# Thermal quantum Hall transition and thermal metal in class D

## Model and definitions

Consider a model of filling 5/2 in GaAs in which Pfaffian and anti-Pfaffian domains coexist, charged excitations stay gapped, and the neutral excitations are non-interacting Majorana fermions $\chi$. Their Hamiltonian is $\frac12\chi^TH\chi$ with $H=-H^T=-H^*$ and no other symmetry, which defines class D. The eigenvalues of $H$ come in pairs $\pm E$, and the states with $E>0$ are the independent fermions.

Let $n_M$ be the net number of Majorana edge modes, counted positive along the charged mode, with a chiral boson counting as two. The Pfaffian edge is taken to carry two bosons from the filled levels, one further boson and one co-moving Majorana mode, so $n_M=7$. The anti-Pfaffian is its particle–hole conjugate in the partly filled level: three filled levels minus a boson and a Majorana mode, so $n_M=3$. A wall between domains therefore carries four co-moving Majorana modes.

Write $\ell$ for the short-distance cutoff and $t=\ln(L/\ell)$ for the logarithm of a length scale $L$. Two regimes are treated.

**Direct transition.** Assume that mixing of the four modes splits the change from 7 to 3 into four separate steps, each described by

$$H=\hbar v(-is_x\partial_x-is_z\partial_y)+m(\mathbf r)s_y,\qquad \langle\delta m(\mathbf r)\delta m(\mathbf r')\rangle=g(\hbar v)^2\delta(\mathbf r-\mathbf r').\tag{1}$$

Here $s_{x,y,z}$ are Pauli matrices, $m=\bar m+\delta m$, and $\delta m$ is Gaussian with zero mean and $g\ll1$. The parameter $\mu=\bar m\ell/\hbar v$ is taken proportional to the distance of the Pfaffian area fraction from its critical value. If $m(x)$ rises through zero, the spinor $(0,1)^T\exp(ik_yy-\int_0^x m\,dx'/\hbar v)$ is bound to the wall and has $E=-\hbar vk_y$. A sign change of the mass thus changes $n_M$ by one.

**Metal.** Assume instead that the wall modes are mixed so strongly that they diffuse. Take two copies of the system, with Pauli matrices $\tau_i$ acting on the copy index, and define for a sample of area $\mathcal A$

$$F(\eta,a)=\frac1{\mathcal A}\langle\mathrm{Tr}\ln(i\eta\tau_3-H_a)\rangle,\qquad (H_a)_{ij}=H_{ij}\,e^{ia(x_i-x_j)\tau_1}.$$

With $G^{R,A}=(\pm i\eta-H)^{-1}$, differentiation and expansion in $a$ give

$$\partial_\eta F(\eta,0)=2\pi\rho,\qquad F(\eta,a)-F(\eta,0)=-\sigma a^2+O(a^4).\tag{2}$$

Here $\rho$ is the density of eigenvalues of $H$ per area at zero energy, broadened by $\eta$. The term containing $\partial_a^2H_a$ is eliminated by gauge invariance, since a twist with $\tau_1$ replaced by 1 changes nothing. This leaves

$$\sigma=-\frac{\hbar^2}{2\mathcal A}\left\langle\mathrm{Tr}\,[v_x(G^R-G^A)]^2\right\rangle ,$$

with $v_x$ the velocity operator. This is the Kubo conductivity in the units in which a conductance equals the total transmission $\mathcal T$. The Einstein relation $\sigma=2\pi\hbar\rho D$ defines the diffusion constant $D$.

## Route A: mode counting and disorder diagrams

### A1. The edge

A chiral Majorana mode has one fermion state for each $k>0$. At temperature $T$ it carries the energy current

$$J=\int_0^\infty\frac{dk}{2\pi}\,\frac1\hbar\frac{dE}{dk}\,\frac{E}{e^{E/k_BT}+1}=\frac{(k_BT)^2}{h}\int_0^\infty\frac{x\,dx}{e^x+1}=\frac{\pi^2k_B^2T^2}{12h}.$$

Opposite edges carry opposite currents. If their temperatures differ by $\delta T$, the net current is $(dJ/dT)\,\delta T$ per mode, and counter-moving modes subtract. Hence

$$\kappa_{xy}=n_M\kappa_0,\qquad \frac{\kappa_0}{T}=\frac{\pi^2k_B^2}{6h}.\tag{3}$$

Inserting a transmission $\mathcal T$ that is constant over the thermal window into the same integral gives the thermal conductance $\kappa_0\mathcal T$. The thermal conductivity of the metal is therefore $\kappa_{xx}=\kappa_0\sigma$.

### A2. The random mass

Set $\hbar v=1$ and $H_0=k_xs_x+k_ys_z$, so that $H_0^2=k^2$ and $s_yH_0s_y=-H_0$. At zero energy the Green function is

$$G=-\frac{H_0+\bar ms_y}{k^2+\bar m^2},$$

and $G_0$ denotes its value at $\bar m=0$. Eliminate the momentum shell $e^{-dt}<k\ell<1$, for which $\int d^2k/(2\pi k)^2=dt/2\pi$.

In the Born self-energy the part odd in $\mathbf k$ integrates to zero. To first order in $\bar m$,

$$\Sigma=g\int\frac{d^2k}{(2\pi)^2}\,s_yGs_y=-\frac{g\,dt}{2\pi}\,\bar ms_y .$$

This reduces the mass and, being independent of momentum, leaves $v$ unchanged.

The impurity line has two kinds of correction at order $g^2$. First, each of its two vertices $s_y$ is dressed by another line:

$$g\int\frac{d^2k}{(2\pi)^2}\,s_yG_0s_yG_0s_y=-\frac{g\,dt}{2\pi}\,s_y .$$

The two ends together change $g$ by $-g^2dt/\pi$. Second, two lines can join the same pair of fermions, either parallel or crossed. These diagrams differ in the sign of one loop momentum, so their sum contains $G_0(\mathbf k)+G_0(-\mathbf k)=0$.

Restoring the cutoff multiplies $\mu$ by $e^{dt}$ and leaves the dimensionless $g$ unchanged. Thus

$$\frac{dg}{dt}=-\frac{g^2}{\pi},\qquad \frac{d\mu}{dt}=\Big(1-\frac g{2\pi}\Big)\mu .\tag{4}$$

With initial values $g_0$ and $\mu_0$, the solutions are

$$g(t)=\frac{g_0}{1+g_0t/\pi},\qquad \mu(t)=\frac{\mu_0e^t}{\sqrt{1+g_0t/\pi}}.$$

The disorder decays as $1/t$, so it is marginally irrelevant. Define the correlation length $\xi$ as the scale at which $|\mu|=1$. Then

$$\frac\xi\ell=\frac1{|\mu_0|}\sqrt{1+\frac{g_0}\pi\ln\frac\xi\ell},\qquad \nu_{\rm eff}\equiv-\frac{d\ln\xi}{d\ln|\mu_0|}=\frac1{1-g(\xi)/2\pi},\tag{5}$$

where $g(\xi)$ is the coupling at $L=\xi$. As $\mu_0\to0$ this gives $\xi\propto|\mu_0|^{-1}[\ln(1/|\mu_0|)]^{1/2}$ and $\nu_{\rm eff}\to1$.

The effective exponent falls towards 1 from above, but so slowly that an excess remains many decades into the critical region. The figure shows $\nu_{\rm eff}$ from (5) against $|\mu_0|$ for the assumed disorder strengths $g_0=$ 0.1, 0.25 and 0.5. Stronger disorder gives a larger exponent, and the curves draw together as $|\mu_0|$ decreases because $g(\xi)$ gradually loses its dependence on $g_0$.

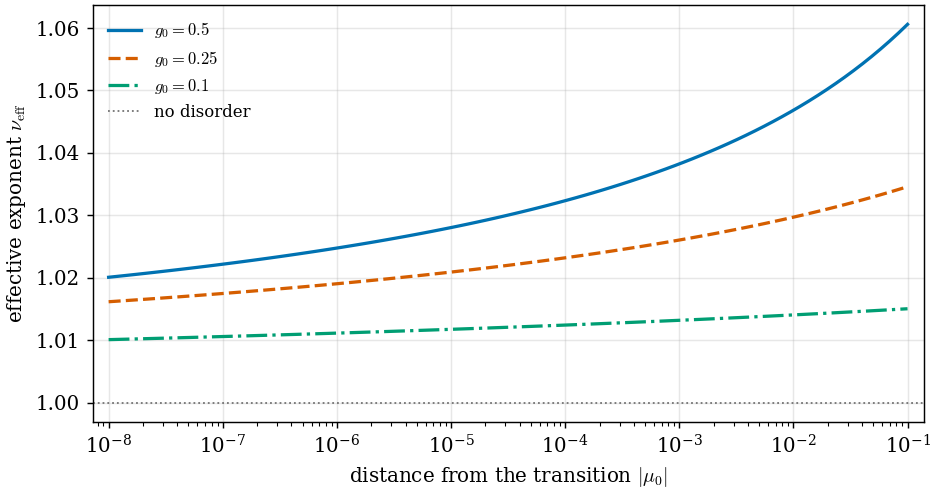

### A3. The metal

Represent the mixed modes by sites of unit area with $H=iA$, in units of the hopping energy. The real antisymmetric matrix $A$ is Gaussian, with zero mean and

$$\langle A_{ij}A_{kl}\rangle=W_{ij}(\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}).$$

The variance $W_{ij}$ depends on distance. Its Fourier transform is $W(\mathbf k)=1-bk^2+\dots$, with $|W|<1$ for $k\ne0$, and decays beyond $k=1/\ell$, where $\ell=\sqrt b\gg1$. Each free momentum integral costs a factor $1/b$, which orders the Wick pairings. Up to a constant, $F$ is the averaged trace of $\ln(\eta\tau_3-A_a)$ per area, where $A_a$ carries the twist.

**Leading order.** The non-crossing pairings, in which each bond is retraced backwards, give a local resolvent $u\tau_3$. Because $e^{i\theta\tau_1}\tau_3e^{-i\theta\tau_1}=e^{2i\theta\tau_1}\tau_3$, the self-consistent Born equation is

$$u(\eta+wu)=1,\qquad w=W(2a\mathbf e_x)\simeq1-4ba^2 .$$

Integrating $\partial_\eta F_0=2u$, with $F_0\to2\ln\eta$ at large $\eta$, gives $F_0=2\ln(\eta+wu)-wu^2$, and hence $\partial_wF_0=u^2$. For small $\eta$ and $a$,

$$u^2\simeq1-\eta+4ba^2,\qquad F_0\simeq\text{const}+2\eta-4ba^2 .$$

By (2), $\rho_0=1/\pi$, $\sigma_0=4b$ and $\hbar D=2b$.

**Next order.** The first term of the covariance pairs bonds traversed in the same direction. It contributes through paths that run twice round one loop. In the series $\mathrm{Tr}\ln(1-Y)=-\sum_n\mathrm{Tr}\,Y^n/n$, a loop of $p$ bonds has $n=2p$. Its weight is $-\mathrm{tr}\,M^2/2p$ times the product of the variances, where $M$ is the product of the factors $u\tau_3e^{ia(x_i-x_j)\tau_1}$ round the loop.

Let $P$ exchange the two factors of a tensor product, so that $\mathrm{tr}\,M^2=\mathrm{tr}[P(M\otimes M)]$. The sum over $p$ is then

$$F_1=\frac12\int\frac{d^2k}{(2\pi)^2}\,\mathrm{tr}[P\ln(1-K)],\qquad K=u^2(\tau_3\otimes\tau_3)\,W(\mathbf k-a\Gamma\mathbf e_x),$$

with $\Gamma=\tau_1\otimes1+1\otimes\tau_1$. In terms of eigenstates $|\pm\pm\rangle$ of the two $\tau_3$, the kernel has three invariant subspaces.

- The antisymmetric state has $P=-1$ and $K=-u^2W(\mathbf k)$. It gives no singularity at small $k$.
- The state $|{+}{+}\rangle-|{-}{-}\rangle$ has $P=1$ and $\Gamma=0$, so $1-K=1-u^2W(\mathbf k)\simeq\eta+bk^2-4ba^2$.
- The other two symmetric states have $\Gamma=\pm2$ and are exchanged by $\tau_3\otimes\tau_3$. For them $\det(1-K)=1-u^4W(\mathbf k+2a\mathbf e_x)W(\mathbf k-2a\mathbf e_x)\simeq2(\eta+bk^2)$.

The singular part is therefore

$$F_1=\frac12\int\frac{d^2k}{(2\pi)^2}\left[\ln(\eta+bk^2-4ba^2)+\ln(\eta+bk^2)\right].$$

Equation (2) gives $2\pi\,\delta\rho=\mathcal I$ and $\delta\sigma=2b\,\mathcal I$, where, to logarithmic accuracy,

$$\mathcal I=\int_{k<1/\ell}\frac{d^2k}{(2\pi)^2}\frac1{\eta+bk^2}=\frac1{2\pi b}\ln\frac{L_\eta}\ell,\qquad L_\eta=\sqrt{\frac{\hbar D}{2\eta}} .$$

Hence $\delta\sigma=\pi^{-1}\ln(L_\eta/\ell)$ and $\delta\rho/\rho_0=\delta\sigma/\sigma_0$. For the conductivity, take a square sample of side $L$ open to leads, modelled by requiring the diffusion modes to vanish at the two contacts. Their wave numbers then obey $k\ge\pi/L$, so for $L\ll L_\eta$ the logarithm in $\delta\sigma$ is $\ln(L/\ell)$. Assuming that each further change of scale depends on the running $\sigma$ alone, we obtain

$$\frac{d\sigma}{dt}=\frac1\pi,\qquad \frac{d\ln\rho}{dt}=\frac1{\pi\sigma}.\tag{6}$$

The beta function $d\ln\sigma/dt=1/\pi\sigma$ is positive, so the flow runs towards larger $\sigma$: the phase is a thermal metal. The ratio $\rho/\sigma$, and with it $D$, is constant along the flow. Stopping at $L_\eta$, continuing $\eta\to-iE$ and taking the real part of $\rho$ gives the density of states. The results are

$$\frac{\kappa_{xx}}{\kappa_0}=\sigma_0+\frac1\pi\ln\frac L\ell,\qquad \rho(E)=\rho_0+\frac1{4\pi^2\hbar D}\ln\frac{E_0}{|E|},\qquad E_0=\frac{\hbar D}{2\ell^2}.\tag{7}$$

## Route B: conformal field theory and the sigma model

### B1. The edge from the conformal anomaly

A chiral Majorana field has $\langle\psi(z)\psi(0)\rangle=1/z$ and stress tensor $\Theta=-\frac12:\!\psi\partial\psi\!:$. Wick's theorem gives

$$\langle\Theta(z)\Theta(0)\rangle=\frac14\Big(\frac2{z^4}-\frac1{z^4}\Big)=\frac c{2z^4},\qquad c=\frac12 .$$

At temperature $T$ the theory lives on a cylinder with coordinate $\zeta$, whose imaginary part has period $\lambda=\hbar v/k_BT$. The map $z=e^{2\pi\zeta/\lambda}$ takes it to the plane, where $\langle\Theta\rangle=0$. The transformation law of $\Theta$ leaves the Schwarzian derivative:

$$\langle\Theta(\zeta)\rangle=\frac c{12}\left[\frac{z'''}{z'}-\frac32\Big(\frac{z''}{z'}\Big)^2\right]=-\frac{\pi^2c}{6\lambda^2}.$$

In this normalisation the energy density is $-\hbar v\langle\Theta\rangle/2\pi$, and it moves with velocity $v$. Thus

$$J=\frac{\pi c\,(k_BT)^2}{12\hbar},\qquad \frac{dJ}{dT}=c\,\frac{\pi^2k_B^2T}{3h}.$$

For $c=1/2$ this is $\kappa_0$. Central charges add, with opposite signs for opposite chiralities, and (3) follows.

### B2. The random mass from operator products

Set $\hbar v=1$. The antisymmetric operator (1) is the kernel of a Grassmann integral equal to $\mathrm{Pf}\,H$, which at $m=0$ is a free Majorana theory in two Euclidean dimensions. With $H_0^{-1}(\mathbf r)=i(xs_x+ys_z)/2\pi r^2$, the second-order term of $\ln\mathrm{Pf}\,H=\frac12\mathrm{Tr}\ln H$ is

$$\frac12\int d^2r\,d^2r'\,\frac{m(\mathbf r)m(\mathbf r')}{4\pi^2|\mathbf r-\mathbf r'|^2}.$$

The mass therefore enters the action as $\int m\,\varepsilon\,d^2r/2\pi$, where the fermion bilinear $\varepsilon$ has dimension 1 and $\varepsilon(\mathbf r)\varepsilon(0)\simeq1/r^2$.

Introduce $N$ replicas, with $N\to0$ at the end. The Gaussian average adds $\int(y_1O_1+y_2O_2)\,d^2r$ to the free action, with

$$O_1=\sum_\alpha\varepsilon_\alpha,\quad y_1=\frac{\bar m}{2\pi},\qquad O_2=\sum_{\alpha\ne\beta}\varepsilon_\alpha\varepsilon_\beta,\quad y_2=-\frac g{8\pi^2}.$$

Terms with equal replica indices fuse to the identity and are dropped.

In $O_2O_2$ a single contraction can be placed in four ways, and the contracted index must differ from the two that remain. In $O_2O_1$ it can be placed in two ways, and the contracted index must differ from the one that remains. The relevant terms are

$$O_2(\mathbf r)O_2(0)\to\frac{4(N-2)}{r^2}O_2,\qquad O_2(\mathbf r)O_1(0)\to\frac{2(N-1)}{r^2}O_1 .$$

Call these coefficients $C_{ijk}$ and the dimensions $\Delta_1=1$, $\Delta_2=2$, and measure the couplings in units of the cutoff. Removing pairs of operators at separations between $\ell$ and $\ell e^{dt}$ from the second order of perturbation theory gives

$$\frac{dy_k}{dt}=(2-\Delta_k)y_k-\pi\sum_{ij}C_{ijk}y_iy_j .$$

The mixed product occurs twice in the sum. To first order in the mass,

$$\frac{dg}{dt}=\frac{N-2}{2\pi}g^2,\qquad \frac{d\mu}{dt}=\Big(1+\frac{N-1}{2\pi}g\Big)\mu .$$

At $N=0$ these are equations (4). They conserve $\mu e^{-t}g^{-1/2}$, while $1/g=1/g_0+t/\pi$. Setting $|\mu|=1$ gives (5), and hence $\nu=1$ with a factor $[\ln(1/|\mu_0|)]^{1/2}$ in $\xi$.

### B3. The metal from the curvature of the target space

The $N$ replicas of $\det(i\eta-H)$ are an integral over $2N$ real Grassmann fields. Since $H$ is antisymmetric, the action at $\eta=0$ is invariant under $O(2N)$. The broadening couples to a real antisymmetric matrix $\Lambda$ with $\Lambda^2=-1$ and preserves the subgroup $U(N)$. A nonzero $\rho$ breaks the symmetry in the same way, so the soft field is $Q=O\Lambda O^T$ on $O(2N)/U(N)$. Take the action of lowest order in gradients and in $\eta$:

$$S=\int d^2r\left[\frac\sigma{16}\,\mathrm{tr}\,\nabla Q^T\nabla Q-\frac{\pi\rho\eta}2\,\mathrm{tr}\,\Lambda^TQ\right].$$

The coefficients follow from (2) at $N=2$. Represent $i$ by the real antisymmetric $2\times2$ matrix $j$, so that $\Lambda=\tau_3\otimes j$. The twist replaces $\partial_xQ$ by $a[\tau_1\otimes j,\Lambda]$, whose squared norm is $16a^2$. The action per area at $Q=\Lambda$ is then $\sigma a^2-2\pi\rho\eta$, which is $-F$ up to a constant.

Write $Q=e^X\Lambda e^{-X}=e^{2X}\Lambda$, with $X$ real, antisymmetric and anticommuting with $\Lambda$. It has $N(2N-1)-N^2=N(N-1)$ independent components, and the quadratic action is

$$S_2=\int d^2r\left[\frac\sigma4\,\mathrm{tr}\,\nabla X^T\nabla X+\pi\rho\eta\,\mathrm{tr}\,X^TX\right].$$

The fluctuations are cut off at $k^2=4\pi\rho\eta/\sigma=2\eta/\hbar D=L_\eta^{-2}$.

**Conductivity.** For an action $\frac12\int\gamma_{ab}\nabla\phi^a\cdot\nabla\phi^b\,d^2r$ at weak coupling, Friedan's one-loop theorem states that $d\gamma_{ab}/dt=-R_{ab}/2\pi$, with $R_{ab}$ the Ricci tensor. Here $\gamma(X,X)=\frac\sigma2\mathrm{tr}\,X^TX$. On a compact symmetric space the Ricci tensor is $-\frac12$ times the Killing form, which for $so(2N)$ is $(2N-2)\,\mathrm{tr}\,X^2$. Hence $R(X,X)=(N-1)\,\mathrm{tr}\,X^TX$ and

$$\frac{d\sigma}{dt}=\frac{1-N}\pi .$$

**Density of states.** The coefficient $\rho$ is renormalised by the shell average of

$$\frac{\mathrm{tr}\,\Lambda^TQ}{2N}\simeq1-\frac{\mathrm{tr}\,X^TX}N .$$

Each orthonormal component of $X$ has the propagator $2/\sigma k^2$, so the shell contributes $\langle\mathrm{tr}\,X^TX\rangle=N(N-1)\,dt/\pi\sigma$. Therefore

$$\frac{d\ln\rho}{dt}=\frac{1-N}{\pi\sigma}.$$

At $N=0$ both right-hand sides are positive and reproduce (6). Integration gives $\sigma=\sigma_0+t/\pi$ and $\rho=\rho_0(1+t/\pi\sigma_0)$. With $t=\frac12\ln(E_0/|E|)$ and $\sigma_0=2\pi\hbar\rho_0D$ in the second expression, this is (7).

## Values for the model

One Majorana mode gives $\kappa_0/T=$ 4.73 × 10⁻¹³ W/K². The Pfaffian plateau has $\kappa_{xy}/T=$ 3.31 × 10⁻¹² W/K² and the anti-Pfaffian plateau 1.42 × 10⁻¹² W/K². Each direct transition between them changes $\kappa_{xy}$ by $\kappa_0$.

For assumed model parameters $g_0=$ 0.5 and $\mu_0=$ 0.001, equation (5) gives $\xi/\ell=$ 1470, compared with 1000 without disorder. The effective exponent is $\nu_{\rm eff}=$ 1.038.

In the metal, $\sigma$ grows by 0.733 for each decade of length. For an assumed $\sigma_0=$ 5 and an open square sample of side $L/\ell=$ 100, the model has $\sigma=$ 6.47. For $k_BT\ll\hbar D/L^2$ this gives $\kappa_{xx}/T=$ 3.06 × 10⁻¹² W/K².

## What each route assumes

**Both routes** assume static disorder, class D symmetry and phase-coherent, non-interacting neutral fermions. Equation (3) assumes a bulk that carries no heat and two separated edges, each in equilibrium at its own temperature. Equations (4) and (5) assume four separate transitions, a Gaussian short-range mass with $g_0\ll1$, and $|\mu_0|\ll1$; they keep order $g^2$ in the flow of $g$ and order $g\mu$ in that of $\mu$. Equations (6) and (7) assume $\sigma_0\gg1$ and keep one loop. The conductivity in (7) is that of a square sample of side $L$ open to leads, taken at $k_BT\ll\hbar D/L^2$, and the density of states is taken at $\hbar D/L^2\ll|E|\ll E_0$.

**Route A** assumes:

- free edge fermions with a Fermi distribution, and a dispersion that rises monotonically from zero to energies far above $k_BT$; its shape cancels in A1;
- the expansion of disorder-averaged Green functions in impurity lines, without replicas;
- for the metal, the Gaussian hopping model with $b\gg1$;
- one-parameter scaling, which extends the first logarithm from $\delta\sigma\ll\sigma_0$ to the flow (6).

**Route B** assumes:

- a conformally invariant edge with linear dispersion, which enters through its net central charge;
- continuation of the flow equations from integer $N$ to $N=0$;
- for the metal, the two-gradient sigma model in place of a microscopic Hamiltonian, so that one-parameter scaling follows from its single stiffness $\sigma$;
- a smooth field $Q$ confined to one of the two components of $O(2N)/U(N)$ and to the topologically trivial sector, so that walls between the components are excluded and the topological Hall term vanishes.